# Two ways to lower the frozen misfit energy of a silicon oxynitride

The figure has two panels side by side. They share a horizontal axis, the fraction of anions that are nitrogen, from pure silica (SiO₂) on the left to silicon nitride (Si₃N₄) on the right.

The curves come from counting constraints in a model network where every atom has its full set of bonds. Each bond length and each independent bond angle prefers a value that doesn't quite fit. The atoms relax, and the energy they cannot get rid of is called frozen. Its unit, $\varepsilon_0$, is the mean misfit energy of one constraint before relaxation.

**Panel (a)** shows the frozen energy per atom. All three curves rise from left to right and bend slightly downwards.

- The thin black line is the reference: the angle at each oxygen counts as a constraint, and each nitrogen sits at the top of a shallow pyramid above its three silicon neighbours. It climbs from about 0.7 to about 2.6.
- The thick light blue line lets the oxygen angle bend freely. It starts at zero and joins the black line at the nitride end.
- The thick dashed dark blue line keeps the oxygen angle but puts nitrogen in the plane of its neighbours. It starts together with the black line and drops away from it steadily, ending at 2.0.

The two blue lines cross halfway along the axis, at a height of about 1.4, where the black line stands at about 1.7.

**Panel (b)** shows what percentage of the black curve's energy each change removes. The light blue line plunges from 100% at silica, then flattens towards zero at the nitride. The dashed line rises from zero, quickly at first, and levels off a little above 20%. They cross at the same composition as in panel (a).

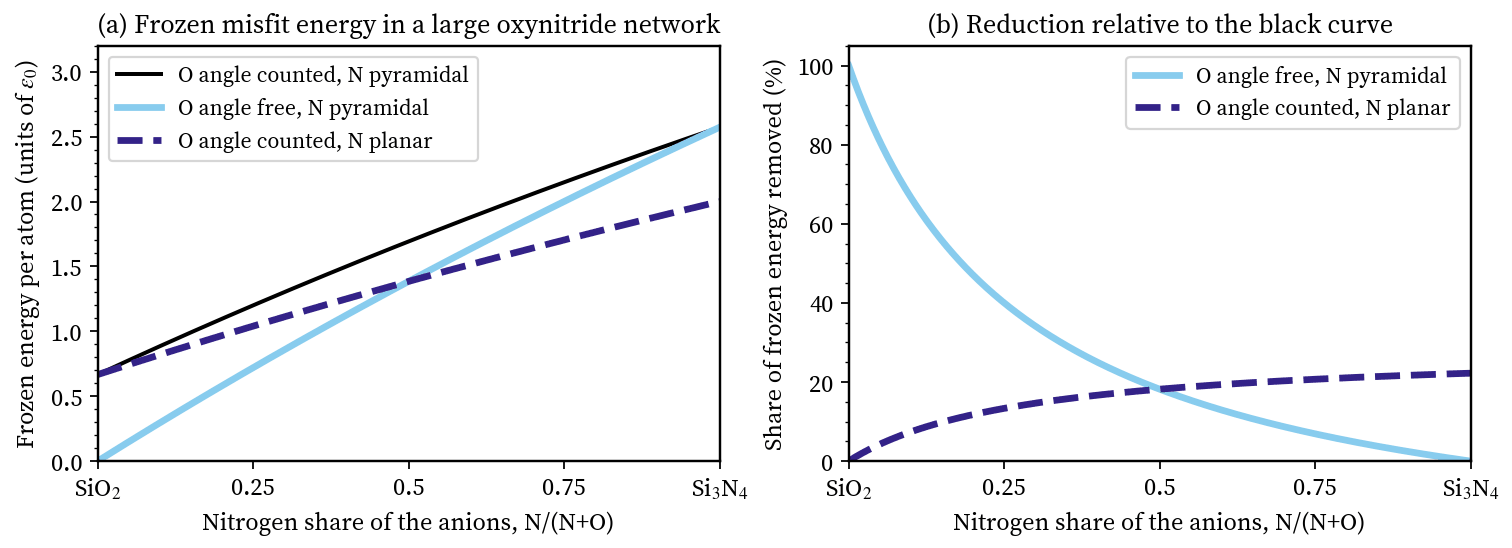

## What it means

Left of the crossing in panel (a) the light blue line is the lower one, so freeing the oxygen angle is the better option; to the right, planar nitrogen is. The crossing also shows what each altered atom is worth. Halfway along the axis, oxygens and nitrogens are equally numerous, and both blue lines lie the same 0.3 below the black one. Freeing one oxygen angle therefore saves as much as flattening one nitrogen. The reason is that either change removes one constraint, which in a large network with no internal floppy motions lowers the frozen energy by $\varepsilon_0$ on average.

Why, then, do the options look so unequal in panel (b)? Compare the gaps at the two ends of panel (a). On the left, the light blue line lies about 0.7 below the black one; on the right, the dashed line lies about 0.6 below it. The savings are similar, but the black line itself has risen from 0.7 to 2.6. The first saving is everything silica had frozen in, the second less than a quarter of the nitride's total.

Nitrogen erodes the oxygen option quickly. Follow the light blue curve in panel (b) down to 50%: it gets there before the first quarter of the axis is over. Beyond that composition, most of the reference energy would remain even with every oxygen angle free.

A third option, not drawn, is to make both changes. They act on different atoms, so their savings add as long as no floppy motions appear. At the midpoint, taking the gap of 0.3 away twice leaves about $1.1\,\varepsilon_0$ per atom. Across the whole range, the combined saving is one $\varepsilon_0$ per anion, whichever anion it is.

Both changes have some basis in the real materials. The oxygen angle in silica is soft compared with the angles at silicon, and nitrogen in crystalline beta silicon nitride is planar or nearly so. Whether a soft angle may be treated as free depends on the energy scale of interest, which counting cannot settle.

The savings also rest on how misfit is assigned. Misfits are taken as independent, with equal mean energy. Planar nitrogen has only two independent angles, and if the third had a spring with its own independent misfit, the dashed curve's advantage would vanish. Likewise, the zero for silica assumes five angular constraints at each silicon; an independent misfit on the sixth angle would leave $\varepsilon_0/3$ per atom. Near that zero, very soft motions can also become large enough for the linear relaxation used here to fail.